Inertia in the paste wedge ahead of a printing squeegee

Problem

A squeegee drives solder paste at U = 20 mm/s across a stencil that lies on a wafer. The paste is warm, and its viscosity μ is half that of the cool paste. For a Newtonian paste in a wedge of angle A between blade and stencil, creeping flow gives Taylor's excess stencil pressure at distance r from the blade tip:

p₀ = PμU/r,   P = 2 sin²A/(A² − sin²A).   (1)

(a) Derive (1) and identify the step that uses the assumption of creeping flow.
(b) Drop that assumption and find the form of the first correction to the pressure.
(c) Obtain its coefficient in closed form.
(d) Check the coefficient for a narrow wedge and find its sign.
(e) Evaluate the correction for the warm paste and compare it with that for the cool paste.

Premises and conventions

The paste is incompressible and Newtonian, with uniform density ρ and uniform viscosity μ. Blade and stencil are rigid, flat and impermeable, they touch along the tip, and the paste does not slip on either. The flow is plane and steady in the frame of the blade, which moves at constant speed. The wedge is treated as unbounded, with the sliding stencil as the sole drive, and 0 < A ≤ π/2.

Polar coordinates (r, θ) are centred on the tip. The stencil is θ = 0 and slides towards the tip, so that u_r = −U on it. The blade is θ = A and is at rest. The pressure p is measured above the hydrostatic pressure, which removes gravity from the equations. A prime means d/dθ, and

s = sin A,   c = cos A,   D = A² − s²,   φ = A − θ.

Since A > sin A, D is positive.

Solution

(a) Where the assumption enters

A stream function ψ with u_r = (1/r) ∂ψ/∂θ and u_θ = −∂ψ/∂r satisfies the continuity equation. The steady Navier–Stokes equations then read

∂p/∂r = (μ/r) ∂(∇²ψ)/∂θ − ρa_r,   (2)

(1/r) ∂p/∂θ = −μ ∂(∇²ψ)/∂r − ρa_θ,   (3)

where the acceleration of a paste element has the components

a_r = u_r ∂u_r/∂r + (u_θ/r) ∂u_r/∂θ − u_θ²/r,

a_θ = u_r ∂u_θ/∂r + (u_θ/r) ∂u_θ/∂θ + u_r u_θ/r.

The assumption of creeping flow enters here: the terms ρa_r and ρa_θ are struck from (2) and (3). The density then leaves the problem, and no length can be formed from μ and U. The stream function therefore has the form

ψ₀ = U r f(θ),   u_r = U f′,   u_θ = −U f.

With h = f″ + f, its Laplacian is ∇²ψ₀ = Uh/r. Equations (2) and (3) become ∂p₀/∂r = μUh′/r² and ∂p₀/∂θ = μUh/r. Equality of the mixed derivatives of p₀ requires h″ + h = 0, so f is a combination of sin θ, cos θ, θ sin θ and θ cos θ. The wall conditions f(0) = 0, f′(0) = −1 and f(A) = f′(A) = 0 select

f = (sθ sin φ − Aφ sin θ)/D,   (4)

h = 2(A cos θ − s cos φ)/D.   (5)

The pressure that vanishes far from the tip is

p₀ = −μUh′/r = 2μU(A sin θ + s sin φ)/(Dr).

At θ = 0 we have sin φ = s, and this is (1).

To see what was discarded, insert the creeping flow into the acceleration. Its velocity components do not depend on r, and the two remaining terms of a_θ cancel, which leaves

a_r = −U² f h/r,   a_θ = 0.   (6)

The discarded force per volume thus scales as ρU²/r, while the retained viscous force scales as μU/r². Their ratio is the local Reynolds number

Re = ρUr/μ.

It grows in proportion to r, and Re ≪ 1 holds where r is small compared with the length μ/(ρU).

(b) Form of the first correction

With inertia retained, dimensional analysis makes ψ/(Ur) a function of θ and Re. For Re ≪ 1 we seek it as an expansion in powers of Re and keep the first two terms:

ψ = U r [f(θ) + Re g(θ)] = ψ₀ + ψ₁,   ψ₁ = (ρU²/μ) r² g(θ).

The pressure is written p = p₀ + p₁. Because ψ₀ already satisfies the wall conditions, the correction must have zero velocity on both walls:

g(0) = g′(0) = g(A) = g′(A) = 0.

At this order the viscous force of ψ₁ is of the same size as the inertial force of ψ₀, which is given by (6). Contributions of ψ₁ to the acceleration carry a further factor Re and are dropped.

The Laplacian of the correction is

∇²ψ₁ = (ρU²/μ)(g″ + 4g),

which does not depend on r. Since a_θ = 0 as well, (3) gives ∂p₁/∂θ = 0. The pressure correction is therefore the same on the stencil, on the blade and everywhere on the arc between them. Equation (2) gives

∂p₁/∂r = (ρU²/r)(g‴ + 4g′ + f h).

The left side does not depend on θ, so the bracket is a constant, K:

g‴ + 4g′ + f h = K.   (7)

Integration over r yields

p₁ = KρU² ln(r/r₀).   (8)

The viscosity has cancelled. The velocity correction is proportional to 1/μ, and the stress it produces is μ times its gradient.

The length r₀ stands for an additive constant, which the wedge equations leave open. It cannot be fixed by letting r go to infinity, because the expansion requires Re ≪ 1. The quantities determined by (8) are pressure gradients and pressure differences, and these are compared with the creeping flow in part (e).

(c) The coefficient K

Put w = g′. Equation (7) becomes w″ + 4w = K − f h. The four wall conditions are met if w(0) = 0, w(A) = 0 and the integral of w from 0 to A vanishes, with g taken as the integral of w from 0 to θ. The integral condition says that the correction carries no net flow through any arc.

By variation of constants, the general solution with w(0) = 0 is

w = (K/2) sin²θ + b sin 2θ − (1/2) ∫ sin[2(θ − t)] f(t) h(t) dt,

where t runs from 0 to θ and b is a constant. In the rest of this part all integrals run over θ from 0 to A. The condition w(A) = 0 gives

(s²/2) K + 2sc b = (1/2) ∫ f h sin 2φ dθ.   (9)

For the condition of no net flow, exchange the order of the two integrations. The integral of sin[2(θ − t)] over θ from t to A is sin²(A − t), so that

[(A − sc)/4] K + s² b = (1/2) ∫ f h sin²φ dθ.   (10)

The determinant of (9) and (10) is s(s − Ac)/2. The function s − Ac is zero at A = 0 and has the derivative A sin A, so it is positive for the angles considered. Hence K, b and g exist and are unique.

Multiply (9) by s, multiply (10) by 2c and subtract. The constant b drops out, and the identity s cos φ − c sin φ = sin θ reduces the result to

K = [2/(s − Ac)] ∫ f h sin θ sin φ dθ.   (11)

Now insert (4) and (5). The product has four terms, and the exchange θ ↔ φ, which leaves the interval unchanged, makes them equal in pairs apart from their coefficients:

K = 4[2As J₁ − (A² + s²) J₂]/[D²(s − Ac)],

J₁ = ∫ θ sin θ cos θ sin²φ dθ,   J₂ = ∫ θ sin θ sin²φ cos φ dθ.

The trigonometric products are turned into sums:

8 sin θ cos θ sin²φ = 2 sin 2θ − 2sc − sin[2(θ − φ)],

8 sin θ sin²φ cos φ = s + sin(θ − φ) − sin(A + 2φ) − sin(θ − 3φ).

Multiplying by θ and integrating term by term, by parts where the sine contains θ or φ = A − θ, gives

J₁ = [3(sc − A) + 6As² − 4A²sc]/32,

J₂ = (2A²s − 3Ac + 3sc²)/32.

Collecting powers of A, we obtain

K = N/[8D²(s − Ac)],   (12)

N = −2A⁴s + A³c(3 − 8s²) + A²s(13s² − 9) + 9As²c − 3s³c².

(d) Check and sign

The weight 2 sin θ sin φ in (11) is positive inside the wedge, and its integral is s − Ac. Thus K is a weighted mean of f h across the wedge.

For a narrow wedge put θ = Aη with 0 ≤ η ≤ 1. To leading order in A, (4) and (5) become f = −Aη(1 − η)² and h = (4 − 6η)/A, and the normalised weight becomes 6η(1 − η). With η running from 0 to 1,

K → −6 ∫ η²(1 − η)³(4 − 6η) dη = −1/7.

This value, −0.1429, is found without J₁ and J₂. The closed form (12) at A = 0.2 rad gives −0.1428, in agreement with it. For wider wedges, (1) and (12) give:

A        P        K        −K/P
30°     20.7     −0.142     0.00687
45°     8.56     −0.141     0.0165
60°     4.33     −0.140     0.0323
90°     1.36     −0.134     0.0982

K is negative at each of these angles. By (6), the weighted mean of a_r is −KU²/r, so on this average the paste accelerates away from the tip. Equation (8) supplies the force for that acceleration through a pressure that falls outwards. Inertia therefore steepens the rise of pressure towards the tip.

(e) Size of the correction

Let R be a reference distance at which Re ≪ 1. For r < R on the stencil, (1) and (8) give

p(r) − p(R) = Δp₀ + Δp₁,

Δp₀ = PμU(1/r − 1/R),   Δp₁ = −KρU² ln(R/r).   (13)

The ratio of the inertial pressure gradient to the creeping one is

ε(r) = (KρU²/r)/(−PμU/r²) = (−K/P) ρUr/μ.   (14)

The relative correction to the pressure difference is δ = Δp₁/Δp₀. Since Δp₁ is the integral of ε |dp₀/dr| from r to R, δ is a weighted mean of ε over that interval. For negative K, ε increases with r, and so

ε(r) < δ < ε(R).   (15)

The numbers that follow belong to a model paste and blade. We assume a cool viscosity of 100 Pa·s, a density of 4500 kg/m³ at both temperatures, a blade angle of 60° and a reference distance R = 5 mm. The warm viscosity is then μ = 50 Pa·s, and the coefficients are P = 4.33 and K = −0.140.

At U = 20 mm/s the length μ/(ρU) is 556 mm. The Reynolds number at R is 0.00900, so the premise Re ≪ 1 holds throughout r ≤ R. The two pressure scales in (13) are

PμU/R = 865 Pa,   −KρU² = 0.252 Pa.

Equation (13) then gives:

r (mm)     Re        Δp₀ (kPa)     Δp₁ (Pa)     δ
0.1        1.80 × 10⁻⁴     42.4        0.986        2.32 × 10⁻⁵
1        0.00180     3.46        0.406        1.17 × 10⁻⁴
3        0.00540     0.577        0.129        2.23 × 10⁻⁴

Towards the tip Δp₁ grows as a logarithm while Δp₀ grows as 1/r, so the correction increases in pascals and decreases as a fraction. By (15), δ stays below ε(R) = 2.91 × 10⁻⁴ for every r < R.

The effect of warming follows from the scalings Δp₀ ∝ μU and Δp₁ ∝ ρU². Halving μ at fixed speed halves Δp₀, leaves Δp₁ unchanged and doubles δ. Doubling the speed of the warm paste restores the Δp₀ of the cool paste, but it multiplies Δp₁ by four, so that δ is four times its cool value. At r = 1 mm:

Paste     U (mm/s)     Δp₀ (kPa)     Δp₁ (Pa)     δ
cool      20        6.92        0.406        5.86 × 10⁻⁵
warm      20        3.46        0.406        1.17 × 10⁻⁴
warm      40        6.92        1.62        2.34 × 10⁻⁴

For the warm model paste printed at 20 mm/s, the first inertial correction adds 0.406 Pa to a creeping-flow pressure difference of 3.46 kPa between 1 mm and 5 mm from the tip. Its relative size is twice that for the cool paste, and it is less than one part in a thousand over the whole range r < R.

How does the relative correction change with distance from the tip? The plot shows δ against r for the cool and the warm paste at U = 20 mm/s and for the warm paste at twice that speed, with A = 60° and R = 5 mm held fixed. The three curves fall towards the tip and are a factor of two apart at every r, and that of the warm paste at speed U lies between its bounds ε(r) and ε(R) from (15), which meet at r = R.

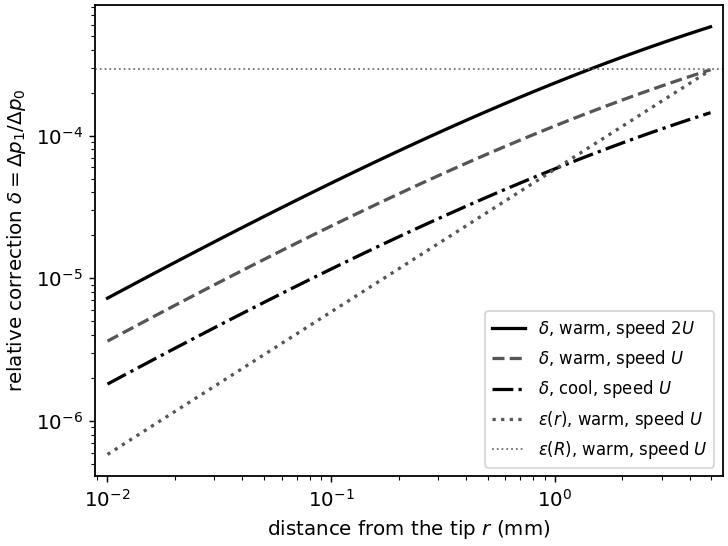

